\section{Output conductance with electrothermal feedback}

A field-effect transistor with grounded source carries the drain current $I(V,T)$ at drain voltage $V$ and channel temperature $T$. The gate voltage is held fixed and the gate current is zero, so the dissipated power is $P=IV$. At fixed temperature the current follows the voltage without delay. Two partial derivatives describe the device near its operating point:
\begin{equation}
g_T=\left(\frac{\partial I}{\partial V}\right)_T,\qquad
I_T=\left(\frac{\partial I}{\partial T}\right)_V .
\label{eq:def}
\end{equation}
Both are taken at the self-heated operating temperature. The quantities $I$, $V$ and $g_T$ are positive, while $I_T$ may have either sign unless one is stated. Small signals are written as complex amplitudes $\delta V$, $\delta I$, $\delta T$, $\delta P$ that multiply $e^{i\omega t}$. The output admittance is $y=\delta I/\delta V$.

\subsection*{Problem 1: Thermal impedance and small-signal power}

The channel is a single thermal node. It stores heat in a capacitance $C_{\rm th}$ and passes heat through a resistance $R_{\rm th}$ to surroundings at temperature $T_0$. Both parameters are constant. Find the thermal impedance $Z_{\rm th}=\delta T/\delta P$, and express $\delta P$ through the electrical amplitudes.

\textbf{Solution.} The power that enters the node is either stored or conducted away:
\begin{equation}
C_{\rm th}\frac{d(T-T_0)}{dt}+\frac{T-T_0}{R_{\rm th}}=P .
\label{eq:heat}
\end{equation}
In the steady state this gives $T=T_0+R_{\rm th}IV$. For an oscillating part at constant $T_0$ the time derivative becomes a factor $i\omega$, hence
\begin{equation}
Z_{\rm th}(\omega)=\frac{R_{\rm th}}{1+i\omega\tau},\qquad \tau=R_{\rm th}C_{\rm th}.
\label{eq:Z}
\end{equation}
The impedance equals $R_{\rm th}$ at $\omega=0$ and tends to zero at high frequency.

When the current and the voltage both change, the power changes by $I\,\delta V+V\,\delta I+\delta I\,\delta V$, where the symbols stand for the instantaneous deviations. The last term is of second order and drops out of the linear response. The amplitudes therefore obey
\begin{equation}
\delta P=I\,\delta V+V\,\delta I .
\label{eq:power}
\end{equation}
The second term closes a feedback loop: a change of current alters the power, the power alters the temperature, and the temperature alters the current.

\subsection*{Problem 2: Closing the loop}

Find $y$ for a general linear thermal impedance $Z_{\rm th}(\omega)$, and write its difference from the isothermal conductance $g_T$.

\textbf{Solution.} Linearising $I(V,T)$ and inserting the temperature response gives two equations:
\begin{equation}
\delta I=g_T\,\delta V+I_T\,\delta T,\qquad
\delta T=Z_{\rm th}\,(I\,\delta V+V\,\delta I).
\label{eq:pair}
\end{equation}
Eliminating $\delta T$ and collecting the terms in $\delta I$ on the left yields
\begin{equation}
(1-Z_{\rm th}VI_T)\,\delta I=(g_T+Z_{\rm th}I\,I_T)\,\delta V ,
\end{equation}
and therefore
\begin{equation}
y(\omega)=\frac{g_T+Z_{\rm th}(\omega)\,I\,I_T}{1-Z_{\rm th}(\omega)\,V\,I_T}.
\label{eq:y}
\end{equation}
Subtracting $g_T$ leaves
\begin{equation}
y-g_T=\frac{Z_{\rm th}I_T\,(I+Vg_T)}{1-Z_{\rm th}VI_T}.
\label{eq:diff}
\end{equation}
Where $Z_{\rm th}$ tends to zero, $y$ tends to $g_T$. The temperature then no longer follows the signal, although the channel keeps its elevated mean temperature. The high-frequency limit is thus the isothermal conductance at the operating temperature, not at $T_0$.

\subsection*{Problem 3: The static limit and its sign}

Show that $y(0)$ is the slope of the static, self-heated characteristic. For $I_T<0$, find when this slope is negative.

\textbf{Solution.} Along the static characteristic the temperature is $T=T_0+R_{\rm th}IV$. The total derivative with respect to $V$ is
\begin{equation}
\frac{dI}{dV}=g_T+I_TR_{\rm th}\left(I+V\frac{dI}{dV}\right).
\end{equation}
Solving for the slope gives
\begin{equation}
y_0\equiv y(0)=\frac{dI}{dV}=\frac{g_T+R_{\rm th}I\,I_T}{D},\qquad
D=1-R_{\rm th}VI_T ,
\label{eq:y0}
\end{equation}
which is Eq.~\eqref{eq:y} with $Z_{\rm th}=R_{\rm th}$. For $I_T<0$ the denominator $D$ exceeds one, so the numerator decides the sign:
\begin{equation}
y_0<0\quad\Longleftrightarrow\quad R_{\rm th}I\,|I_T|>g_T .
\label{eq:sign}
\end{equation}
The denominator reduces the magnitude of the slope but cannot reverse its sign. Equation~\eqref{eq:diff} also shows that $y_0<g_T$ whenever $I_T<0$. Self-heating can therefore lower the static output conductance without making it negative.

The slope of the dissipated power follows from the same expressions:
\begin{equation}
\frac{dP}{dV}=I+Vy_0=\frac{I+Vg_T}{D}.
\label{eq:dP}
\end{equation}
For $I_T<0$ it is positive. The channel keeps getting hotter as $V$ rises, even where the current falls.

\subsection*{Problem 4: A current law that can be solved}

A model transistor in saturation obeys
\begin{equation}
I=G(V)\,[1-b\,(T-T_0)],\qquad G(V)=A+g_0V,
\label{eq:law}
\end{equation}
with positive constants $A$, $g_0$ and $b$. Find its static characteristic, confirm Eq.~\eqref{eq:y0}, and locate the voltage at which the current peaks.

\textbf{Solution.} Inserting $T-T_0=R_{\rm th}IV$ gives an equation linear in $I$, with the solution
\begin{equation}
I=\frac{G}{1+bR_{\rm th}VG}.
\end{equation}
Its derivative is
\begin{equation}
\frac{dI}{dV}=\frac{g_0-bR_{\rm th}G^2}{(1+bR_{\rm th}VG)^2}.
\label{eq:lawslope}
\end{equation}
For comparison, the law has $I_T=-bG$, so that $D=1+bR_{\rm th}VG$. The bracket in Eq.~\eqref{eq:law} equals $I/G=1/D$, hence $g_T=g_0/D$. With these values Eq.~\eqref{eq:y0} becomes
\begin{equation}
y_0=\frac{1}{D}\left(\frac{g_0}{D}-R_{\rm th}\frac{G}{D}\,bG\right),
\end{equation}
in agreement with Eq.~\eqref{eq:lawslope}. The isothermal slope at the operating temperature, $g_0/D$, is smaller than the slope $g_0$ of a channel held at $T_0$.

Since $G$ grows with $V$, the numerator of Eq.~\eqref{eq:lawslope} falls steadily. It vanishes at
\begin{equation}
V_{\rm p}=\frac{1}{g_0}\left(\sqrt{\frac{g_0}{bR_{\rm th}}}-A\right).
\end{equation}
If $V_{\rm p}$ lies within the saturation range, the current rises up to $V_{\rm p}$ and falls beyond it. If $V_{\rm p}$ lies below that range, the static slope is negative throughout the range.

\subsection*{Problem 5: Frequency dependence}

Insert the single-node impedance \eqref{eq:Z} into the admittance. Find the characteristic frequency of the transition, the condition for stability at fixed drain voltage, and the frequency at which ${\rm Re}\,y$ changes sign when $y_0<0$.

\textbf{Solution.} Multiplying the numerator and denominator of Eq.~\eqref{eq:y} by $1+i\omega\tau$ gives
\begin{equation}
y=\frac{g_T(1+i\omega\tau)+R_{\rm th}I\,I_T}{D+i\omega\tau}
=g_T+\frac{y_0-g_T}{1+i\omega\tau_y},\qquad \tau_y=\frac{\tau}{D}.
\label{eq:pole}
\end{equation}
The transition in the admittance has the time constant $\tau_y$, not the thermal time constant $\tau$. To see why, set $\delta V=0$ and let the temperature deviate by a small $\theta(t)$. The power then changes by $VI_T\theta$, and Eq.~\eqref{eq:heat} gives
\begin{equation}
\frac{d\theta}{dt}=-\frac{1-R_{\rm th}VI_T}{\tau}\,\theta=-\frac{\theta}{\tau_y}.
\end{equation}
The deviation decays if $R_{\rm th}VI_T<1$. This holds for every $I_T<0$, where the feedback shortens the decay, and it limits a positive $I_T$. The following results assume this condition.

With $x=\omega\tau_y=f/f_y$ and $f_y=1/(2\pi\tau_y)$, the two parts of the admittance are
\begin{equation}
{\rm Re}\,y=g_T-\frac{g_T-y_0}{1+x^2},\qquad
{\rm Im}\,y=(g_T-y_0)\frac{x}{1+x^2}.
\label{eq:parts}
\end{equation}
At $f=f_y$ the real part lies midway between $y_0$ and $g_T$. For $I_T<0$ the imaginary part is positive and has its maximum $(g_T-y_0)/2$ at the same frequency. An ideal capacitance $C_{\rm p}$ in parallel with the output adds $i\omega C_{\rm p}$ to $y$. It dissipates no power and leaves the real part unchanged, so the real part is the one used below.

If $y_0<0$, setting ${\rm Re}\,y=0$ gives $1+x^2=(g_T-y_0)/g_T$, and the sign changes at
\begin{equation}
f_0=f_y\sqrt{\frac{-y_0}{g_T}} .
\label{eq:zero}
\end{equation}

\subsection*{Problem 6: Extracting the thermal resistance}

The step from $y_0$ to $g_T$ contains the product of $R_{\rm th}$ and a temperature coefficient. A second measurement supplies the coefficient: the static current is recorded at fixed voltages while the temperature $T_0$ of the surroundings is varied. Express $R_{\rm th}$ through the slope $s=dI/dT_0$.

\textbf{Solution.} The slope $s$ is not $I_T$, because the self-heating changes together with the current. Differentiating $I(V,T_0+R_{\rm th}IV)$ at fixed $V$ gives
\begin{equation}
s=I_T\,(1+R_{\rm th}Vs)\quad\Longrightarrow\quad s=\frac{I_T}{D}.
\label{eq:s}
\end{equation}
At $\omega=0$ the right-hand side of Eq.~\eqref{eq:diff} contains this same quotient, so
\begin{equation}
y_0-g_T=R_{\rm th}\,s\,(I+Vg_T).
\end{equation}
For $I_T\ne0$ the thermal resistance follows as
\begin{equation}
R_{\rm th}=\frac{y_0-g_T}{s\,(I+Vg_T)} .
\label{eq:R}
\end{equation}
Once $R_{\rm th}$ is known, the remaining parameters follow from Eqs.~\eqref{eq:s} and \eqref{eq:pole}:
\begin{equation}
I_T=\frac{s}{1+R_{\rm th}Vs},\qquad
D=\frac{1}{1+R_{\rm th}Vs},\qquad
f_{\rm th}\equiv\frac{1}{2\pi\tau}=\frac{f_y}{D}.
\label{eq:back}
\end{equation}

An equivalent form with the isothermal coefficient is $R_{\rm th}=(y_0-g_T)/[I_T(I+Vy_0)]$, by Eq.~\eqref{eq:dP}. The two forms must not be mixed. Putting $s$ in place of $I_T$ in the second form returns $D\,R_{\rm th}$ instead of $R_{\rm th}$.

\subsection*{Problem 7: A bulk silicon FinFET}

A model bulk silicon FinFET has several parallel fins joined to the substrate, and its channel is treated as one thermal node. Its illustrative readings at $T_0=300$~K are $V=0.8$~V and $I=1$~mA, with a static slope $y_0=20$~$\mu$S. The real part of the admittance reaches a high-frequency plateau $g_T=50$~$\mu$S and passes the midpoint of the step at $f_y=40$~MHz. The static current falls by 1~$\mu$A per kelvin of substrate temperature.

(a) Find $R_{\rm th}$, the temperature rise, the thermal cutoff and $C_{\rm th}$. (b) Decide how large $R_{\rm th}$ would have to be for a negative static slope. (c) A second model transistor has the same $I$, $V$, $I_T$, $R_{\rm th}$ and $C_{\rm th}$, but an assumed isothermal conductance of 15~$\mu$S. Find its response. (d) Find the error in $R_{\rm th}$ if the first transistor's reading at 100~MHz is taken for the plateau.

\textbf{Solution.} (a) Equation~\eqref{eq:R}, with $s$ negative, gives
\begin{equation}
R_{\rm th}=28.8\ {\rm K/mW}.
\end{equation}
The channel is $R_{\rm th}IV=23.1$~K above the substrate temperature. Equation~\eqref{eq:back} gives $|I_T|=1.024$~$\mu$A/K and $D=1.024$. The thermal cutoff is $f_{\rm th}=39.1$~MHz, which lies between 10 and 100~MHz. The thermal capacitance is $C_{\rm th}=1/(2\pi f_{\rm th}R_{\rm th})=141$~fJ/K.

(b) With $I$, $I_T$ and $g_T$ held at their values, condition \eqref{eq:sign} requires
\begin{equation}
R_{\rm th}>\frac{g_T}{I\,|I_T|}=48.8\ {\rm K/mW}.
\end{equation}
The extracted resistance is below this threshold. Self-heating reduces the static output conductance but leaves it positive.

(c) The product $R_{\rm th}I|I_T|=29.5$~$\mu$S now exceeds the isothermal conductance. Equation~\eqref{eq:y0} gives a negative static slope, $y_0=-14.2$~$\mu$S. The frequency $f_y$ is unchanged, because $g_T$ enters neither $\tau$ nor $D$. By Eq.~\eqref{eq:zero} the real part changes sign at $f_0=38.9$~MHz. Equation~\eqref{eq:parts} gives the real parts for both transistors:

\begin{center}
\begin{tabular}{rrr}
\hline
$f$ (MHz) & first, ${\rm Re}\,y$ ($\mu$S) & second, ${\rm Re}\,y$ ($\mu$S)\\
\hline
1 & 20.0 & -14.2\\
10 & 21.8 & -12.5\\
40 & 35.0 & 0.4\\
100 & 45.9 & 11.0\\
1000 & 50.0 & 15.0\\
\hline
\end{tabular}
\end{center}

(d) At 100~MHz the real part is 45.9~$\mu$S, still below the plateau. Used as $g_T$ in Eq.~\eqref{eq:R}, it returns 24.9~K/mW, which is 13.5\% too low. The sign of the error follows from Eq.~\eqref{eq:R}: the derivative of $(g_T-y_0)/(I+Vg_T)$ with respect to $g_T$ is $(I+Vy_0)/(I+Vg_T)^2$, which is positive here. A plateau read too low therefore gives a thermal resistance that is too low. For this single-node model, the remedy is to fit Eq.~\eqref{eq:parts} to readings on both sides of $f_y$ and to use the fitted $g_T$ in Eq.~\eqref{eq:R}.

Only the second transistor's curve crosses zero, although the real part of the admittance rises with frequency in both. The curves follow Eq.~\eqref{eq:parts} with $f_y=40$~MHz for both transistors, $y_0=20$~$\mu$S and $g_T=50$~$\mu$S for the first, and $y_0=-14.2$~$\mu$S and $g_T=15$~$\mu$S for the second. At the 100~MHz reading of part (d), the first curve is still below its plateau.

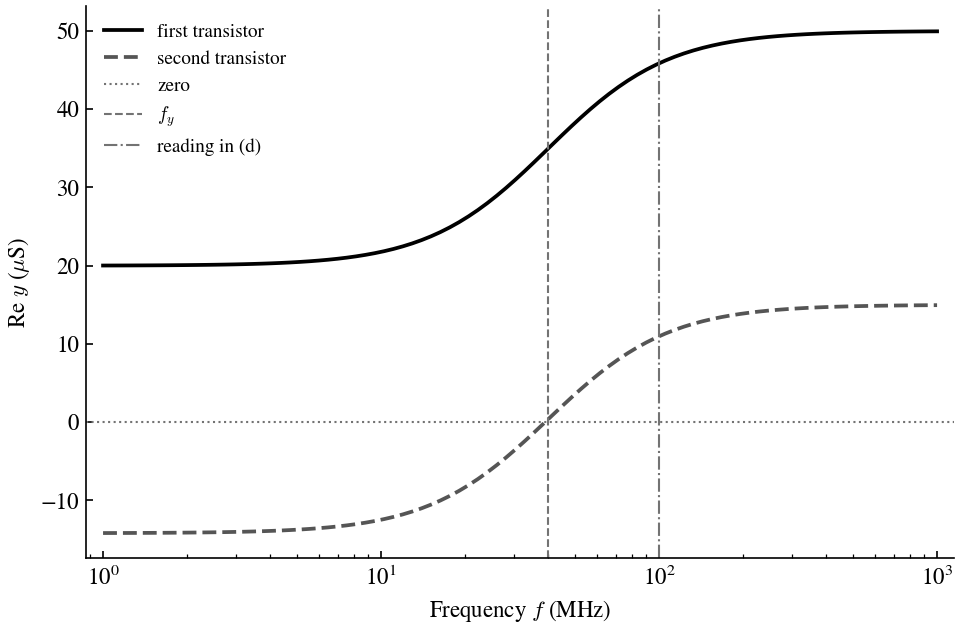

